Minimum number of rotational domains from surface symmetries

1. Premises and conventions

The substrate surface lies in the plane z = 0, and the film grows on the side z > 0. Azimuths are counted counterclockwise as seen from the film side, starting from a fixed substrate direction x. All angles in the formulas are in radians.

The point operations that keep the outward normal are of two kinds. R(α) is the rotation by α about the normal. σ(β) is the reflection in the vertical plane whose trace on the surface has azimuth β. On the surface coordinates they act as the matrices

R(α) = [[cos α, −sin α], [sin α, cos α]],
σ(β) = [[cos 2β, sin 2β], [sin 2β, −cos 2β]].

Multiplying these matrices gives the two rules used below:

σ(β) σ(α) = R(2β − 2α), (1)
R(φ) σ(β) R(−φ) = σ(β + φ). (2)

The premises are these.

(a) S is the finite group of point operations that, each combined with a suitable translation, map the substrate with its surface onto itself. All terraces are alike up to translation. The rotations in S form the group Cn, generated by R(2π/n).

(b) A film orientation A is the film crystal with translations disregarded. Two islands that differ by a shift therefore count as the same rotational domain.

(c) K is the group of operations R(α) and σ(β) that map A onto itself up to a translation. Its rotations form the group Cm, generated by R(2π/m).

(d) If S contains reflections, the film crystal has at least one improper symmetry operation q, such as inversion. For a reflection s in S the image sA then equals (sq)A. Since sq is a product of two improper operations, it is a proper rotation. The mirror image is thus the same crystal turned in space, and the film material can form it.

An orientation relation fixes which film plane lies on the substrate and at which azimuth. Let one such relation be realised by A. Each s in S, with its translation, is an isometry that maps the substrate onto itself and A onto sA. It preserves all interatomic distances, so the film–substrate system has the same energy with sA as with A. The equivalent rotational domains are the different members of the set {sA : s in S}. Their number is called N.

2. The general count

Two operations s and t of S produce the same domain when sA = tA. Applying the inverse of s gives A = s⁻¹tA, so s⁻¹t belongs to K. It also belongs to S, because S is a group. Define the shared subgroup

H = S ∩ K.

Then sA = tA holds if and only if t = sh with h in H. For a given s there are |H| such operations t, since different h give different products sh. Every domain is therefore produced by |H| of the |S| operations, and

N = |S| / |H|. (3)

This is the order of the substrate point group divided by the order of the subgroup it shares with the film in its actual azimuth.

3. Rotations alone

Let S = Cn and K = Cm. Rotations about one axis commute, so turning the film about the normal leaves Cm unchanged. The shared subgroup hence does not depend on the film azimuth.

Write g = gcd(n, m), n = g n′ and m = g m′, where n′ and m′ have no common factor. The rotation R(2πj/n) belongs to Cm if and only if m of its steps make a whole number of turns, that is, if jm/n = jm′/n′ is an integer. Since n′ and m′ have no common factor, n′ must divide j. Among j = 0, 1, ..., n − 1 this leaves j = 0, n′, 2n′, ..., (g − 1)n′, which are g values. Thus |H| = g, and equation (3) becomes

N = n / gcd(n, m) = lcm(n, m) / m. (4)

The second form follows from gcd(n, m) · lcm(n, m) = nm.

The azimuths of the domains follow as well. If A has azimuth φ, its images have azimuths φ + 2πj/n. A film azimuth is defined modulo 2π/m, because a turn by that angle restores the film. All equivalent labels are therefore

φ + 2π(j/n + k/m) = φ + 2π(jm + kn)/(nm),

with integers j and k. By Bézout's identity, jm + kn runs through all integer multiples of g. With L = lcm(n, m) = nm/g, the labels are equally spaced by

Δ = 2π / L. (5)

An interval of length 2π/m contains (2π/m)/Δ = L/m of them, in agreement with equation (4).

4. Reflections included

Let S contain n reflections besides its n rotations, and choose x along the trace of one mirror plane. By equation (1), the product of two reflections whose traces differ by β is a rotation by 2β. The mirror traces of S are therefore πj/n, with j = 0, 1, ..., n − 1, and |S| = 2n.

Let the film also have m reflections, and measure its azimuth φ to one of its own mirror traces. By equation (2), turning the film turns its mirrors by the same angle, so the film mirror traces are φ + πk/m, with k = 0, 1, ..., m − 1.

The shared rotations number g, as before. Suppose that S and K share a reflection σ. Multiplying σ by each of the g shared rotations gives g shared reflections. Conversely, the product of σ with any shared reflection is a shared rotation, so there are no others. Two cases remain:

a mirror is shared: |H| = 2g and N = 2n/(2g) = n/g; (6)
no mirror is shared: |H| = g and N = 2n/g. (7)

Traces are defined modulo π. A mirror is shared if and only if φ = πj/n − πk/m for some integers j and k. Bézout's identity turns this into

φ = integer × π/L = integer × Δ/2. (8)

The azimuths show the same result. Reflection in the plane through x sends the film azimuth φ to −φ. The domains therefore form two combs, φ + integer × Δ and −φ + integer × Δ. The combs coincide when 2φ is a multiple of Δ, which is condition (8). Otherwise they interleave and double the number of domains.

If S has reflections but K has none, H contains g rotations and equation (7) applies. If S has no reflections, |S| = n and |H| = g, whatever mirrors the film has, and N = n/g. In every case

N ≥ n / gcd(n, m), (9)

and N is either this bound or twice it.

5. Why the count is a minimum for a film with many nuclei

A single island has one orientation. The count N becomes a minimum for the whole film under three further premises: the growth conditions are unchanged by every operation of S, the nuclei choose their orientations independently, and no domain is lost later by coalescence, overgrowth or coarsening. The probability of sA then equals that of A. If all nuclei follow one orientation relation, each domain has probability 1/N.

For Q nuclei, a given domain is absent with probability (1 − 1/N)^Q. The probability that at least one of the N domains is absent does not exceed the sum of these probabilities:

P(absent) ≤ N (1 − 1/N)^Q. (10)

The right-hand side tends to zero as Q grows. If a second, inequivalent orientation relation also occurs, its domains form another set {sB : s in S}. This set has no member in common with the first, because a common member would make B equivalent to A. Further relations therefore add domains and remove none.

Equation (3) also gives the condition for a single domain. N = 1 requires H = S, so every substrate operation must also be a film operation. For pure rotations this means that n divides m.

6. Illustration: Ge(111) on a fourfold cubic (001) oxide surface

Ge is listed with the diamond structure (Wing 2021). Its point group m3̄m consists of all permutations of the cube axes combined with all changes of sign. An operation that keeps [111] changes no sign, which leaves the six permutations of the axes. Three are rotations: the identity and the two cyclic permutations. The other three exchange two axes and are reflections. The film group is 3m, so m = 3. The exchange of the first two axes keeps both [111] and [112̄], so [112̄] lies along a mirror trace. The film azimuth φ is measured from the oxide [100] direction to Ge [112̄].

The substrate is a model oxide with point group m3̄m whose (001) surface keeps every operation of this group that preserves [001]. These are the permutations and sign changes of the first two axes, eight in all. The surface group has four rotations and four reflections, with n = 4 and a mirror trace along [100].

The greatest common divisor of n and m is 1, and their least common multiple is 12. By equations (5) and (8), the comb spacing is 30° and mirrors are shared at multiples of 15°.

Take the assumed orientation relation Ge [112̄] ∥ oxide [100], which means φ = 0. The mirror along [100] is shared, and equation (6) gives

N = 4 rotational domains.

The substrate rotations produce them as follows, with azimuths reduced modulo 120°:

no rotation: 0°
one quarter turn: 90°
two quarter turns: 60°
three quarter turns: 30°

The domains can be counted by diffraction from the inclined {111} planes. The angle between [111̄] and [111] has cosine 1/3, so these plane normals are tilted by 70.5° from the surface normal. The part of [111̄] perpendicular to [111] is parallel to [112̄]. Each domain therefore has three such normals, at its azimuth φ and at the two azimuths reached from it by threefold rotation. Together the domains give 12 normals, spaced by 30°.

The positions of the surface diffraction rods distinguish fewer domains. A two-dimensional reciprocal lattice contains −G with every vector G, so the threefold film has sixfold rod positions. Equation (4) with m replaced by 6 gives 2 different rod patterns. Domains whose azimuths differ by 60° share one pattern.

Now let the film have an assumed twist φ = 4° from the same direction. This is not a multiple of 15°, so no mirror is shared. Equation (7) gives N = 8. The azimuths are ±4° plus multiples of 30°, with alternating gaps of 8° and 22°. The inclined {111} normals now number 24.

The twist φ runs along the horizontal axis of the figure, and the lines give the azimuths of four neighbouring members of the two combs, with n = 4 and m = 3 held fixed. Lines of opposite slope meet at multiples of 15°, where two domains become one. At every other twist they stay apart, as at the marked value of 4°.

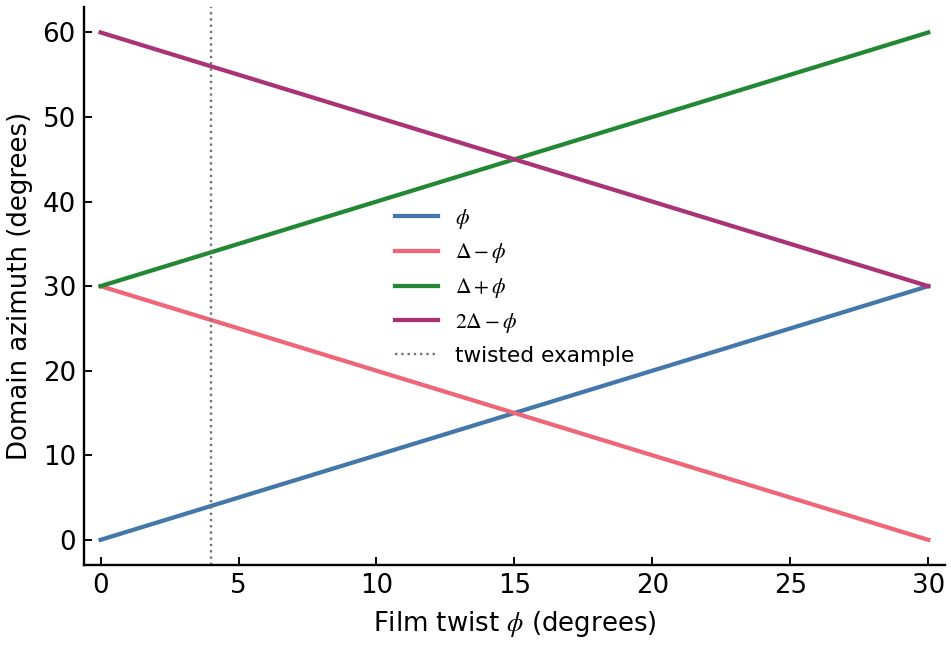

For a field of 100 independent nuclei, equation (10) bounds the probability that some domain is absent by 1.3 × 10⁻¹² in the aligned case and by 1.3 × 10⁻⁵ in the twisted case.

Finally, let regular steps on the oxide descend along [100] and leave the identity and the mirror along [100] as the only substrate operations. The aligned domain at 0° contains this mirror, so equation (3) gives N = 2/2 = 1 for it. The domain at 60° also maps onto itself, whereas those at 30° and 90° are exchanged. The four domains thus split into three inequivalent sets, and symmetry no longer requires their energies to be equal across the sets. On the surface with all eight operations, the threefold film has at least 4 equivalent domains at any azimuth.